# Ga⁺ milling: depth and steady-state implanted profile

A uniform beam delivers fluence $\Phi$ (ions per area) at normal incidence to a flat target. Each ion removes $Y$ host atoms, and the undisturbed host holds $n$ atoms per volume. The result under comment reads

$$L=\frac{Y\Phi}{n},\qquad N_\infty(x)=\frac{n}{2Y}\,\mathrm{erfc}\!\left(\frac{x-R_p}{\sqrt2\,\sigma}\right),\qquad \Phi_s=\frac{n(R_p+2\sigma)}{Y},$$

with $L$ the removed thickness, $N_\infty$ the saturated gallium profile, $\Phi_s$ the fluence that reaches it, $R_p$ the projected range and $\sigma=\Delta R_p$ its straggle.

**Conventions and premises**

- Depth $x$ counts host atoms: the host atoms per area between the present surface and a plane, divided by $n$.
- $N$ is the number of gallium atoms per volume $1/n$ of host atom, times $n$. Hence $r=N/n$ is the number of gallium atoms per host atom.
- Ions stop with the density $g(x)=e^{-(x-R_p)^2/2\sigma^2}/(\sqrt{2\pi}\,\sigma)$. Its part at $x<0$ stands for ions that are not retained.
- $Y$ and $g$ do not change with gallium content. Gallium stays with its host layer and leaves when that layer is removed.

The fraction of ions that stop deeper than $y$ is

$$T(y)=\int_y^\infty g\,du=\tfrac12\,\mathrm{erfc}\!\left(\frac{y-R_p}{\sqrt2\,\sigma}\right),\qquad q=T(0).$$

## 1. At “$L=Y\Phi/n$”: what is being measured?

**Problem.** Find the host thickness removed by fluence $\Phi$, and the speed of the surface at flux $j$.

**Solution.** The beam removes $Y\Phi$ host atoms per area. A host layer of thickness $L$ holds $nL$ atoms per area, so $L=Y\Phi/n$. With $\Phi=jt$ the surface recedes through the host at $v=Yj/n$. The flux cancels from $L$ at fixed fluence. $L$ is a count of host atoms; the geometric position of the surface also depends on the retained gallium and follows in comment 5.

## 2. At “receding surface”: which way does the Gaussian shift?

**Problem.** Find the profile $N(x,\Phi)$ at finite fluence.

**Solution.** Take the layer that lies at depth $x$ when the fluence is $\Phi$. At the earlier fluence $\Phi'$ it lay deeper, at $x+Y(\Phi-\Phi')/n$. The ions $d\Phi'$ gave it $g\,d\Phi'$ at that depth, so

$$N(x,\Phi)=\int_0^\Phi g\!\left(x+\frac{Y(\Phi-\Phi')}{n}\right)d\Phi'.$$

Let $u$ be the argument of $g$. Then $d\Phi'=-(n/Y)\,du$, and $u$ runs from $x+L$ down to $x$:

$$N(x,\Phi)=\frac nY\int_x^{x+L}g\,du=\frac nY\,[\,T(x)-T(x+L)\,].$$

The factor $n/Y$ is the fluence spent per unit of removed thickness. Differentiation confirms the local balance

$$\frac{\partial N}{\partial\Phi}=g(x)+\frac Yn\frac{\partial N}{\partial x},$$

in which the first term is implantation and the second is the approach of the surface.

## 3. At “saturates”: how close, and where last?

**Problem.** Obtain $N_\infty$ and the shortfall that remains at $\Phi_s$.

**Solution.** As $L\to\infty$, $T(x+L)\to0$, which leaves

$$N_\infty(x)=\frac nY\,T(x)=\frac{n}{2Y}\,\mathrm{erfc}\!\left(\frac{x-R_p}{\sqrt2\,\sigma}\right).$$

The shortfall is $N_\infty-N=(n/Y)\,T(x+L)$. Since $T$ decreases, the shortfall is largest at the surface. Setting $L=R_p+2\sigma$ there gives

$$\frac{N_\infty(0)-N(0,\Phi_s)}{n/Y}=\tfrac12\,\mathrm{erfc}(\sqrt2),$$

which is 2.28 percent. The $2\sigma$ in $\Phi_s$ is thus a choice of tolerance: a larger multiple of $\sigma$ gives a smaller shortfall.

## 4. At “surface fraction”: a fraction of what?

**Problem.** Find the saturated atomic fraction of gallium at the surface for any $Y>0$.

**Solution.** From $N_\infty(0)=qn/Y$ the number of gallium atoms per host atom is $r_0=q/Y$. The atomic fraction also counts gallium in its denominator:

$$c_0=\frac{r_0}{1+r_0}=\frac{q}{Y+q}\;\longrightarrow\;\frac1{1+Y}\quad(R_p/\sigma\to\infty).$$

The atom balance agrees. Each ion removes $Y$ host atoms, and these take $Yr_0=q$ gallium atoms with them, as many as one ion leaves behind on average.

For $Y\gg1$ the fraction $c_0=r_0/(1+r_0)$ approaches $r_0=q/Y$. At low yield the two must be kept apart: $r_0$ exceeds 1 when $Y<q$, while $c_0$ stays below 1.

## 5. At “milled depth”: where is the surface?

**Problem.** Let a gallium atom take up $\omega$ times the volume $1/n$ of a host atom, with additive volumes and no lateral expansion. Find the geometric depth $d$ of the surface below its original level.

**Solution.** Let $D$ be the retained gallium per area. One ion adds $q$ on average. It also removes a host layer $Y/n$ that holds $N(0,\Phi)\,Y/n=q-T(L)$. The difference is

$$\frac{dD}{d\Phi}=T(L),\qquad D=\frac nY J(L),\qquad J(L)=\int_0^L T\,dy.$$

Because $(y-R_p)\,T(y)-\sigma^2g(y)$ has the derivative $T(y)$,

$$J(L)=M+(L-R_p)\,T(L)-\sigma^2g(L),\qquad M=J(\infty)=qR_p+\sigma^2g(0).$$

Removal lowers the surface by $L$, and retained gallium raises it by $\omega D/n$:

$$d=L-\frac{\omega}{Y}J(L),\qquad \frac{dd}{dL}=1-\frac{\omega}{Y}T(L).$$

Two consequences follow.

- If $Y<\omega q$, the surface first rises. It is highest where $T(L)=Y/\omega$.
- After saturation $d=L-\omega M/Y$. The offset is constant, so further fluence $\Delta\Phi$ deepens the pit by $Y\Delta\Phi/n$.

The same volume count converts $x$ into geometric depth below the present surface. A host slab $dx$ swells to $(1+\omega r)\,dx$, so in the saturated state

$$\xi(x)=x+\frac{\omega}{Y}J(x).$$

## 6. At the low-yield case: Ga⁺ in a model diamond

**Problem.** A model diamond has the assumed values $n=$ 1.8 × 10²³ cm$^{-3}$, $Y=$ 2, $R_p=$ 15 nm, $\sigma=$ 4 nm and $\omega=$ 3. It receives $\Phi=$ 10¹⁸ cm$^{-2}$. Find the saturation fluence, the gallium profile and the depth of the pit.

**Solution.** The saturation fluence is $\Phi_s=$ 2.07 × 10¹⁷ cm$^{-2}$. The given fluence exceeds it, so the saturated profile applies:

| Plane | $x$ (nm) | Ga per C, $r$ | Atomic fraction, $r/(1+r)$ | Geometric depth $\xi$ (nm) |
|---|---|---|---|---|
| surface | 0 | 0.500 | 0.333 | 0 |
| $R_p$ | 15 | 0.250 | 0.200 | 35.1 |
| $R_p+2\sigma$ | 23 | 0.0114 | 0.0112 | 45.4 |

At the surface $N_\infty(0)=$ 9.00 × 10²² cm$^{-3}$, referred to host volume. Division by the swelling factor $1+\omega r_0$ gives 3.60 × 10²² cm$^{-3}$ of actual volume.

The surface position passes through three stages.

1. Here $Y<\omega q$, so the surface first rises. It stands highest, 5.32 nm above its original level, when $L=$ 13.3 nm.
2. At $\Phi_s$ the host has lost $L=$ 23 nm, yet the surface lies 0.551 nm below its original level. Retained gallium fills the rest.
3. At the given fluence $L=Y\Phi/n=$ 111 nm. The constant offset $\omega M/Y$ is 22.5 nm, and the geometric depth is

$$d=L-\frac{\omega M}{Y},$$

which equals 88.6 nm. The retained dose is $nM/Y=$ 1.35 × 10¹⁷ cm$^{-2}$.

These values belong to the model with its assumed parameters. In it the low yield acts twice through $1/Y$: it raises the gallium content of the surface, and it enlarges the offset between removed host thickness and geometric depth.

The plot below shows the geometric depth $d$ against the removed host thickness $L$ for the model diamond, with $Y=$ 2, $R_p=$ 15 nm, $\sigma=$ 4 nm and $\omega=$ 3 held fixed. Negative values mean a surface above its original level: $d$ first falls below zero, returns to zero shortly before $\Phi_s$, and then joins the line $L-\omega M/Y$. From there it runs parallel to $d=L$, at the constant offset of 22.5 nm.

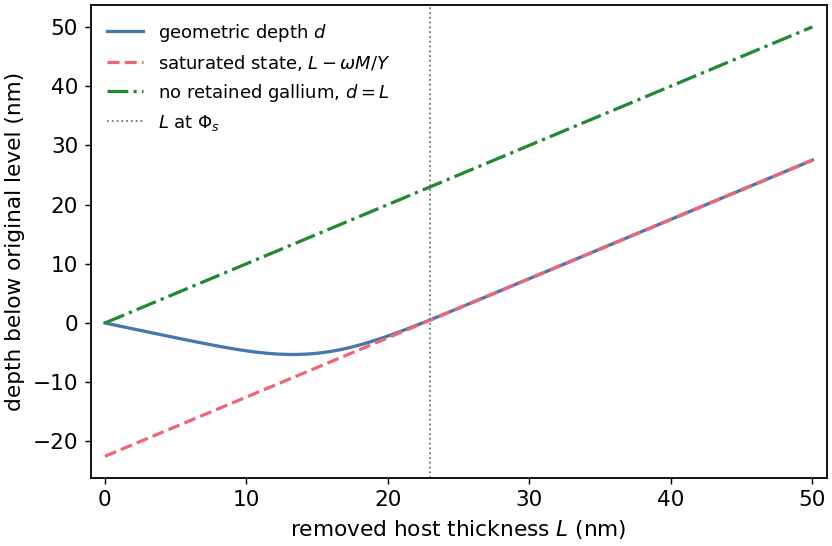

